# The commutator residual as energy gradient and error estimate

## Problem

A self-consistent-field iteration has reached an idempotent density matrix $D$ with Fock matrix $F$. Its residual is the commutator $C=[F,D]=FD-DF$.

(a) Express $\|C\|$ through the block of $F$ that couples occupied and virtual orbitals.

(b) Find the gradient and the Hessian of the energy with respect to real orbital rotations.

(c) Derive the leading term of the energy error near a minimum, and bound the error by $\|C\|^2$.

(d) Carry the result over to a nonorthogonal basis.

(e) Reduce it to closed shells.

(f) Evaluate the estimates for a model of the LiH molecule with two diffuse, nearly dependent basis functions.

## Premises and conventions

**P1.** The nuclei are fixed, the Hamiltonian is nonrelativistic, and atomic units are used. The $N$ electrons occupy one determinant, built from a basis of $M>N$ real orthonormal spin orbitals $\phi_p$. The two-electron integrals, with spin sums included, are

$$(pq|rs)=\iint \phi_p(1)\phi_q(1)\,\frac{1}{r_{12}}\,\phi_r(2)\phi_s(2)\,d1\,d2 .$$

They are unchanged under $p\leftrightarrow q$, under $r\leftrightarrow s$ and under exchange of the two pairs.

**P2.** Real matrices of equal shape have the inner product $\langle A,B\rangle=\operatorname{tr}(A^TB)$ and the Frobenius norm $\|A\|=\langle A,A\rangle^{1/2}$. Both are invariant under orthogonal changes of basis.

**P3.** The density matrix obeys $D=D^T=D^2$ and $\operatorname{tr}D=N$. With the one-electron matrix $h$ and the nuclear repulsion $V_{nn}$, the Hartree–Fock energy is

$$E(D)=V_{nn}+\langle h,D\rangle+\tfrac12\langle D,G(D)\rangle ,\qquad G(D)_{pq}=\sum_{rs}\big[(pq|rs)-(ps|rq)\big]D_{rs}.$$

The Fock matrix $F=h+G(D)$ is built from the same $D$ that enters the commutator.

**P4.** In part (c), $D_0$ is a stationary point with energy $E_0$ and a positive definite Hessian with respect to real rotations. The matrix $D$ lies near $D_0$, in the sense specified in Step 6.

Indices $i,j$ denote occupied orbitals and $a,b$ virtual ones.

## (a) The norm of the residual

**Step 1.** A symmetric idempotent matrix has the eigenvalues 0 and 1, and its trace counts the eigenvalues 1. In an orthonormal basis of eigenvectors of $D$, with the $N$ occupied ones first,

$$D=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad F=\begin{pmatrix}F_{oo}&f^T\\ f&F_{vv}\end{pmatrix},\qquad f\equiv F_{vo}=F_{ov}^T .$$

The product $FD$ keeps the first block column of $F$, and $DF$ keeps the first block row. In the difference $F_{oo}$ cancels:

$$C=\begin{pmatrix}0&-f^T\\ f&0\end{pmatrix}.\tag{1}$$

Summing the squares of the entries gives

$$\boxed{\|[F,D]\|^2=2\|f\|^2=2\|F_{ov}\|^2 .}\tag{2}$$

By P2 the left side can be evaluated in any orthonormal basis, without finding the orbitals. If $C=0$, then $F$ is block diagonal. Diagonalising its two blocks leaves $D$ unchanged and gives orbitals that solve the Hartree–Fock eigenvalue equations.

## (b) Gradient and Hessian

**Step 2. The energy for a change of $D$.** The map $G$ is linear. By the symmetries in P1 it takes symmetric matrices to symmetric matrices and satisfies $\langle A,G(B)\rangle=\langle B,G(A)\rangle$. For a symmetric change $\Delta$ the two cross terms in the interaction energy are therefore equal, and they combine with $\langle h,\Delta\rangle$ to give

$$E(D+\Delta)=E(D)+\langle F,\Delta\rangle+\tfrac12\langle\Delta,G(\Delta)\rangle .\tag{3}$$

There is no remainder, because $E$ is a quadratic polynomial in $D$.

**Step 3. Changes that preserve idempotency.** For a real $(M-N)\times N$ matrix $\kappa$ define

$$A=\begin{pmatrix}0&-\kappa^T\\ \kappa&0\end{pmatrix},\qquad D(\kappa)=e^{A}De^{-A}.\tag{4}$$

Since $A$ is antisymmetric, $e^A$ is orthogonal and $D(\kappa)$ satisfies P3. The sign convention is that, to first order, the occupied orbital $\phi_i$ becomes $\phi_i+\sum_a\kappa_{ai}\phi_a$. Expanding the exponentials gives $D(\kappa)=D+\Delta_1+\Delta_2+O(\|\kappa\|^3)$, with

$$\Delta_1=[A,D]=\begin{pmatrix}0&\kappa^T\\ \kappa&0\end{pmatrix},\qquad \Delta_2=\tfrac12[A,\Delta_1]=\begin{pmatrix}-\kappa^T\kappa&0\\0&\kappa\kappa^T\end{pmatrix}.\tag{5}$$

These rotations reach every admissible density matrix near $D$. To see this, differentiate $D^2=D$, which gives $\delta D=D\,\delta D+\delta D\,D$. The occupied block of this equation reads $\delta D_{oo}=2\,\delta D_{oo}$, and the virtual block reads $\delta D_{vv}=0$. Every tangent direction thus has the form $\Delta_1$ for one $\kappa$. By the inverse function theorem the entries of $\kappa$ are local coordinates on the set of admissible matrices.

**Step 4. First order.** Insert (5) into (3). The term linear in $\kappa$ is

$$\langle F,\Delta_1\rangle=\langle f,\kappa\rangle+\langle f^T,\kappa^T\rangle=2\langle f,\kappa\rangle .$$

Comparison of (1) with (4) shows that this also equals $\langle C,A\rangle$. Hence

$$\boxed{\left.\frac{\partial E}{\partial\kappa_{ai}}\right|_{\kappa=0}=2F_{ai},\qquad \delta E=\langle C,A\rangle .}\tag{6}$$

The commutator is the gradient of the energy with respect to the antisymmetric generator $A$. The gradient with respect to $\kappa$ is $2f$, whose norm is $\sqrt2\,\|C\|$ by (2). Stationarity of the energy is therefore equivalent to $C=0$.

**Step 5. Second order.** Two terms of (3) are quadratic in $\kappa$. The first comes from $\Delta_2$:

$$\langle F,\Delta_2\rangle=\operatorname{tr}(\kappa^TF_{vv}\kappa)-\operatorname{tr}(\kappa^T\kappa F_{oo})=\langle\kappa,W\kappa\rangle,\qquad W\kappa\equiv F_{vv}\kappa-\kappa F_{oo}.$$

If the orbitals diagonalise $F_{oo}$ and $F_{vv}$, then $W$ is diagonal, with the differences $F_{aa}-F_{ii}$ as entries.

The second term comes from the change of the Fock matrix. Since $\Delta_1$ has two off-diagonal blocks that are transposes of each other,

$$\tfrac12\langle\Delta_1,G(\Delta_1)\rangle=\langle\kappa,G(\Delta_1)_{vo}\rangle\equiv\langle\kappa,K\kappa\rangle .$$

Each $\kappa_{bj}$ occurs twice in $\Delta_1$. At $(r,s)=(b,j)$ it contributes $(ai|bj)-(aj|bi)$ to $G_{ai}$, and at $(r,s)=(j,b)$ it contributes $(ai|bj)-(ab|ij)$. Thus

$$K_{ai,bj}=2(ai|bj)-(ab|ij)-(aj|bi).\tag{7}$$

Both $W$ and $K$ are symmetric under $ai\leftrightarrow bj$. With $H\equiv W+K$ and $E\equiv E(D)$,

$$E(D(\kappa))=E+2\langle f,\kappa\rangle+\langle\kappa,H\kappa\rangle+r(\kappa).\tag{8}$$

The Hessian is $2H$. A different choice of orbitals within the occupied or the virtual space transforms $\kappa$ orthogonally, so the eigenvalues of $H$ are functions of $D$. Call the smallest $\lambda_{\min}$ and the largest $\lambda_{\max}$.

The energy is a smooth function of $\kappa$ and of the orthogonal matrix of orbitals, and orthogonal matrices form a compact set. By Taylor's theorem one constant $c>0$, independent of $D$, therefore gives

$$|r(\kappa)|\le c\|\kappa\|^3,\qquad \|\nabla r(\kappa)\|\le c\|\kappa\|^2\qquad\text{for }\|\kappa\|\le1 .\tag{9}$$

## (c) The energy error

**Step 6. The distance to the minimum.** Write $D_0=D(\kappa_*)$. By P4 the matrix $H_0$ belonging to $D_0$ is positive definite. By continuity, $\lambda_{\min}$ stays above a positive constant in a neighbourhood of $D_0$. "Near" in P4 means that $D$ lies in this neighbourhood and that $\|\kappa_*\|\le\min(1,\lambda_{\min}/c)$.

The gradient of (8) vanishes at $\kappa_*$:

$$f+H\kappa_*+\tfrac12\nabla r(\kappa_*)=0 .\tag{10}$$

With (9) and the condition on $\|\kappa_*\|$ this gives

$$\lambda_{\min}\|\kappa_*\|\le\|H\kappa_*\|\le\|f\|+\tfrac12c\|\kappa_*\|^2\le\|f\|+\tfrac12\lambda_{\min}\|\kappa_*\| .$$

Hence $\|\kappa_*\|\le2\|f\|/\lambda_{\min}$. Solving (10) for $\kappa_*$ then yields

$$\kappa_*=-H^{-1}f+\eta,\qquad \eta=-\tfrac12H^{-1}\nabla r(\kappa_*)=O(\|f\|^2).\tag{11}$$

The leading term $-H^{-1}f$ is the Newton step. The error of the orbitals is of first order in the residual.

**Step 7. The leading term of the error.** Evaluate (8) at $\kappa_*$ and complete the square:

$$E_0-E=-\langle f,H^{-1}f\rangle+\langle\eta,H\eta\rangle+r(\kappa_*).$$

By (9) and (11),

$$\langle\eta,H\eta\rangle\le\frac{c^2\|\kappa_*\|^4}{4\lambda_{\min}}\le\tfrac14c\|\kappa_*\|^3 .$$

The last two terms together are thus at most $\tfrac54c\|\kappa_*\|^3$ in magnitude, and by Step 6 this is at most $10\,c\,\|f\|^3/\lambda_{\min}^3$. Therefore

$$\boxed{E-E_0=Q+O(\|f\|^3),\qquad Q\equiv\langle f,(W+K)^{-1}f\rangle .}\tag{12}$$

The error of the energy is of second order in the residual. In orbitals connected by the rotation (4), $H-H_0=O(\|\kappa_*\|)$. Replacing $H$ by $H_0$ in $Q$ therefore changes the cubic remainder and leaves the leading term intact.

**Step 8. Bounds on the leading term.** Let $f_m$ be the components of $f$ along orthonormal eigenvectors of $H$ with eigenvalues $\lambda_m$. Then $Q=\sum_m f_m^2/\lambda_m$, while (2) gives $\sum_m f_m^2=\|C\|^2/2$. Replacing each $\lambda_m$ by the largest or the smallest eigenvalue gives

$$\boxed{\frac{\|[F,D]\|^2}{2\lambda_{\max}}\le Q\le\frac{\|[F,D]\|^2}{2\lambda_{\min}} .}\tag{13}$$

The upper bound is attained when $f$ is an eigenvector for $\lambda_{\min}$. By (12), both bounds apply to $E-E_0$ up to terms of third order in $\|C\|$.

**Step 9. A bound without remainder.** Consider the path $D(\tau\kappa_*)$ for $0\le\tau\le1$, with energy $\psi(\tau)$. Suppose that the smallest eigenvalue of $H$ is at least $\mu>0$ at every point of this path.

With $A_*$ the generator belonging to $\kappa_*$, we have $e^{(\tau+\delta)A_*}=e^{\tau A_*}e^{\delta A_*}$. Continuing along the path from any of its points is thus a rotation by $\delta\,\kappa_*$ of the orbitals at that point. Equation (8) applied there gives

$$\psi''(\tau)=2\langle\kappa_*,H_\tau\kappa_*\rangle\ge2\mu\|\kappa_*\|^2 ,$$

where $H_\tau$ is the matrix $W+K$ at that point. Since $\psi'(0)=2\langle f,\kappa_*\rangle$, Taylor's theorem with the Lagrange remainder gives

$$E_0\ge E+2\langle f,\kappa_*\rangle+\mu\|\kappa_*\|^2=E+\mu\left\|\kappa_*+\frac f\mu\right\|^2-\frac{\|f\|^2}{\mu}.$$

Dropping the nonnegative square and using (2) leaves

$$E-E_0\le\frac{\|C\|^2}{2\mu}.\tag{14}$$

Under this premise, stopping the iteration at $\|C\|\le\sqrt{2\mu\epsilon}$ guarantees an energy error of at most $\epsilon$.

**Step 10. Check on two levels.** Take one electron, $G=0$ and $h=\operatorname{diag}(0,g)$ with $g>0$. Let the occupied orbital be $(\cos\theta,\sin\theta)$ and the virtual orbital $(-\sin\theta,\cos\theta)$. Then

$$E-E_0=g\sin^2\theta,\qquad f=g\sin\theta\cos\theta,\qquad H=g\cos2\theta .$$

Differentiation confirms $dE/d\theta=2f$ and $d^2E/d\theta^2=2H$. For $0<\theta<\pi/4$ we may take $\mu=g\cos2\theta$. The right side of (14) then exceeds the error by $g\sin^4\theta/\cos2\theta$, which is positive, as required.

With the eigenvalue $g$ of $H_0$ in place of $\mu$, the estimate $f^2/g$ falls below the error by $g\sin^4\theta$. A bound that uses the curvature at the minimum therefore needs its remainder. At $\theta=\pi/2$ the residual vanishes although the error is $g$, so the premise that $D$ is near $D_0$ cannot be dropped.

## (d) Nonorthogonal basis

**Step 11. The metric of the residual.** Let the basis have a positive definite overlap matrix $S$. Choose $X$ with $X^TSX=1$, so that $XX^T=S^{-1}$. The density matrix $P$ and the Fock matrix $\tilde F$ of the nonorthogonal basis are related to those of the orthonormal basis by $P=XDX^T$ and $F=X^T\tilde FX$. Define the raw residual

$$R=\tilde FPS-SP\tilde F .$$

Then $X^T\tilde FPSX=(X^T\tilde FX)\,D\,(X^TSX)=FD$, and the second term gives $DF$ in the same way. Consequently

$$C=X^TRX,\qquad \|C\|^2=\operatorname{tr}\big(R^TS^{-1}RS^{-1}\big).\tag{15}$$

This is the norm that belongs in (13) and (14). Any two orthonormal bases of the same space differ by an orthogonal matrix. Hence $\|C\|$, $Q$ and the eigenvalues of $H$ are fixed by the determinant and the space spanned, whichever functions are used to span it.

**Step 12. Near dependence.** Write $S=U\sigma U^T$, with $U$ orthogonal and $\sigma$ diagonal with entries $\sigma_1\le\dots\le\sigma_M$. Choose $X=U\sigma^{-1/2}$. Inverting (15) gives $R=U\sigma^{1/2}C\sigma^{1/2}U^T$, so that

$$\|R\|^2=\sum_{pq}\sigma_p\sigma_q\,C_{pq}^2 .$$

Because $C$ is antisymmetric, the terms with $p=q$ vanish. Therefore

$$\sigma_1\sigma_2\|C\|^2\le\|R\|^2\le\sigma_{M-1}\sigma_M\|C\|^2,\qquad Q\le\frac{\|R\|^2}{2\lambda_{\min}\sigma_1\sigma_2}.\tag{16}$$

A ratio $\|R\|^2/\|C\|^2$ of at most $\sigma_1\sigma_M$ can be realised. Let $n$ be the first unit vector of this orthonormal basis, the one belonging to $\sigma_1$, and suppose that it has both an occupied and a virtual part. For $f\propto(nn^T)_{vo}$, equation (1) gives $C\propto[nn^T,D]$. The nonzero entries of this matrix lie in its first row and first column, so

$$\|R\|^2\le\sigma_1\sigma_M\|C\|^2 .\tag{17}$$

A state obtained from $D_0$ by a small rotation $\kappa$ has $\kappa_*=-\kappa$, and (10) gives $f=H_0\kappa+O(\|\kappa\|^2)$. The rotation

$$\kappa\propto H_0^{-1}(nn^T)_{vo}\tag{18}$$

thus produces such a residual to leading order.

## (e) Closed shells

**Step 13.** Let both spins occupy the same real spatial orbitals, and mark spatial matrices by a bar. The spin sum doubles the Coulomb term, while exchange connects equal spins. With spatial integrals, P3 becomes

$$\bar F_{pq}=\bar h_{pq}+\sum_{rs}\big[2(pq|rs)-(ps|rq)\big]\bar D_{rs},\qquad E=V_{nn}+\langle\bar D,\bar h+\bar F\rangle .$$

Restrict the rotations to those with the same block $\bar\kappa$ for both spins and no spin flip. The matrix $f$ has this form, and $H$ maps such rotations into rotations of the same form. The spin sum in (7) again doubles the Coulomb term, so $H$ acts on $\bar\kappa$ as $\bar H=\bar W+\bar K$, where

$$\bar W\bar\kappa=\bar F_{vv}\bar\kappa-\bar\kappa\bar F_{oo},\qquad \bar K_{ai,bj}=4(ai|bj)-(ab|ij)-(aj|bi).$$

Each inner product over spin orbitals is twice the spatial one. The energy change through second order is therefore $4\langle\bar f,\bar\kappa\rangle+2\langle\bar\kappa,\bar H\bar\kappa\rangle$, and

$$\|C\|^2=4\|\bar f\|^2,\qquad Q=2\langle\bar f,\bar H^{-1}\bar f\rangle .\tag{19}$$

Steps 6 to 9 now hold with the eigenvalues of $\bar H$, and with $E_0$ a local minimum among closed-shell determinants. Step 12 applies to each spin block separately, so (16) to (18) hold with the eigenvalues and eigenvectors of the spatial overlap matrix. The norms $\|C\|$ and $\|R\|$ continue to include both spins.

## (f) Numerical illustration: a model of LiH

**The model.** Four electrons move in the field of a Li nucleus of charge 3 at $z=0$ and a proton at the assumed distance $z=L=$ 3.0 bohr. The basis consists of four normalised s-type Gaussians $\chi_p\propto\exp(-\alpha_p|\mathbf r-z_p\hat{\mathbf z}|^2)$ with the following assumed exponents. All results below are those of this model.

| Function | Centre | Assumed $\alpha_p$ (bohr$^{-2}$) |
|---|---|---|
| $\chi_1$, core | Li | 2.0 |
| $\chi_2$, valence | H | 0.4 |
| $\chi_3$, diffuse | H | 0.05 |
| $\chi_4$, diffuse | H | 0.052 |

By the Gaussian product theorem, $\chi_p\chi_q$ is a spherical Gaussian charge of total $S_{pq}$, with exponent $\gamma_{pq}=\alpha_p+\alpha_q$ and centre $z_{pq}=(\alpha_pz_p+\alpha_qz_q)/\gamma_{pq}$. A unit Gaussian charge of exponent $\gamma$ has the potential $\Phi(\gamma,x)=\operatorname{erf}(\sqrt\gamma\,|x|)/|x|$ at distance $|x|$, with $\Phi(\gamma,0)=2\sqrt{\gamma/\pi}$. With $\rho_{pq}=\alpha_p\alpha_q/\gamma_{pq}$, the integrals over the $\chi_p$ are

$$S_{pq}=\left(\frac{2\sqrt{\alpha_p\alpha_q}}{\gamma_{pq}}\right)^{3/2}e^{-\rho_{pq}(z_p-z_q)^2},$$

$$\tilde h_{pq}=S_{pq}\Big\{\rho_{pq}\big[3-2\rho_{pq}(z_p-z_q)^2\big]-3\Phi(\gamma_{pq},z_{pq})-\Phi(\gamma_{pq},z_{pq}-L)\Big\},$$

$$(pq|rs)=S_{pq}S_{rs}\,\Phi\!\left(\frac{\gamma_{pq}\gamma_{rs}}{\gamma_{pq}+\gamma_{rs}},\,z_{pq}-z_{rs}\right).$$

They are transformed to an orthonormal basis with $X$, and $V_{nn}=3/L$. The two diffuse functions have the overlap $S_{34}=$ 0.999712. The eigenvalues of $S$ are $\sigma_1=$ 1.99 × 10⁻⁴, $\sigma_2=$ 0.624, $\sigma_3=$ 0.988 and $\sigma_4=$ 2.39.

**The minimum.** Two spatial orbitals are occupied and two are virtual, so $\bar H$ is a $4\times4$ matrix. Start with the occupied space spanned by $\chi_1$ and $\chi_2+\chi_3$. Five Newton steps bring $\|C\|$ below 10⁻⁹ hartree and give $E_0=$ -6.637475 hartree. The eigenvalues of $\bar H_0$ range from 0.235 to 2.20 hartree. They are positive, so $D_0$ is a local minimum among closed-shell determinants, with a Hessian that is positive definite for the closed-shell rotations of Step 13.

**Trial states.** Rotate the converged orbitals along the direction (18), with amplitude $\|\bar\kappa\|=t$. For each trial state, rebuild $\bar F$, $\bar H$ and $R$, and evaluate $E-E_0$ directly from the energy expression. The amplitude and the relative deviation are pure numbers; the other entries are in hartree.

| Quantity | $t=$ 0.05 | $t=$ 0.005 | $t=$ 0.0005 |
|---|---|---|---|
| $\lVert C\rVert$ | 0.0312 | 0.00313 | 3.14 × 10⁻⁴ |
| $\lVert R\rVert$ | 0.00127 | 6.73 × 10⁻⁵ | 6.65 × 10⁻⁶ |
| $E-E_0$ | 0.0013564 | 1.3713 × 10⁻⁵ | 1.3728 × 10⁻⁷ |
| $Q$ from (19) | 0.0013733 | 1.3730 × 10⁻⁵ | 1.3730 × 10⁻⁷ |
| $Q/(E-E_0)-1$ | 0.012 | 0.0012 | 1.2 × 10⁻⁴ |
| $\lVert C\rVert^2/(2\lambda_{\max})$ | 2.21 × 10⁻⁴ | 2.23 × 10⁻⁶ | 2.23 × 10⁻⁸ |
| $\lVert C\rVert^2/(2\lambda_{\min})$ | 0.00222 | 2.10 × 10⁻⁵ | 2.09 × 10⁻⁷ |
| $\lVert R\rVert^2/(2\lambda_{\min})$ | 3.70 × 10⁻⁶ | 9.70 × 10⁻⁹ | 9.40 × 10⁻¹¹ |

**Reading of the table.** In each column the relative deviation of $Q$ from $E-E_0$ is smaller in magnitude than $3t$, in agreement with the cubic remainder in (12). In each column the error also lies between the two bounds of (13). At the smallest amplitude the upper bound is 1.52 times the error.

The errors $E-E_0$ of the three trial states, plotted against $\|C\|$ on logarithmic axes, lie between two parallel lines of slope 2, close to the upper one. These lines are the bounds (13), with the eigenvalues held at their values at the minimum, $\lambda_{\min}=$ 0.235 hartree and $\lambda_{\max}=$ 2.20 hartree. The estimates $\|R\|^2/(2\lambda_{\min})$ for the same states fall below even the lower line.

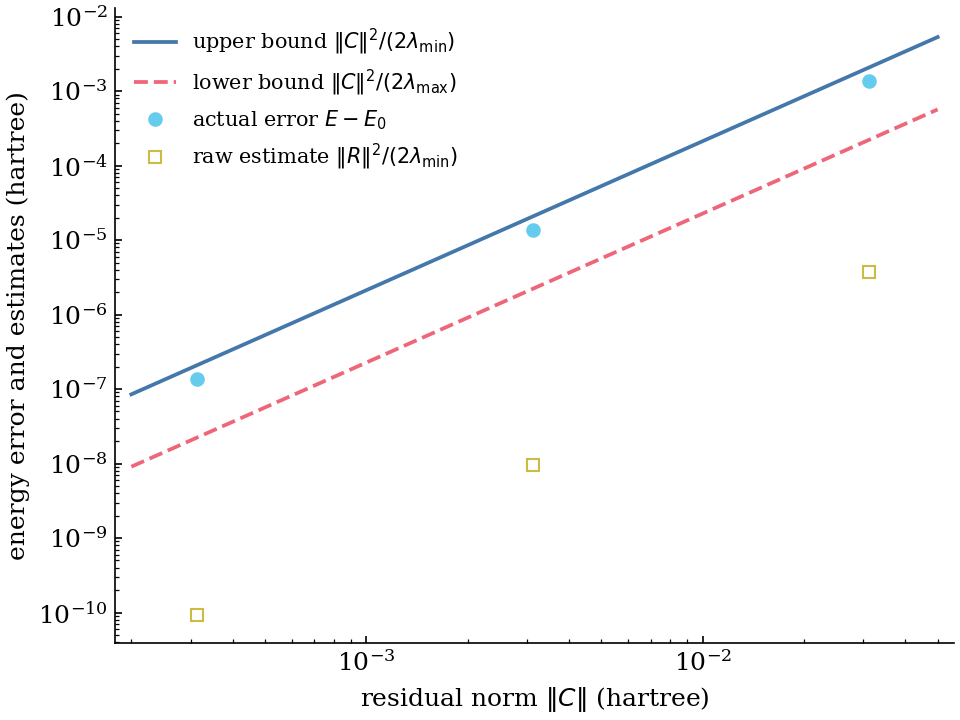

The last row uses the raw residual in place of $C$, and it lies below the error in all three columns. At the smallest amplitude $\|R\|^2/\|C\|^2=$ 4.49 × 10⁻⁴, to be compared with the lower limit $\sigma_1\sigma_2=$ 1.24 × 10⁻⁴ of (16) and the leading-order upper limit $\sigma_1\sigma_4=$ 4.75 × 10⁻⁴ of (17). There the last row underestimates the error by a factor of 1460.

Restoring the overlap factors as in (16) gives the valid bound 7.57 × 10⁻⁷ hartree. Using the metric (15) in (13) gives the tighter bound 2.09 × 10⁻⁷ hartree, for an actual error of 1.37 × 10⁻⁷ hartree.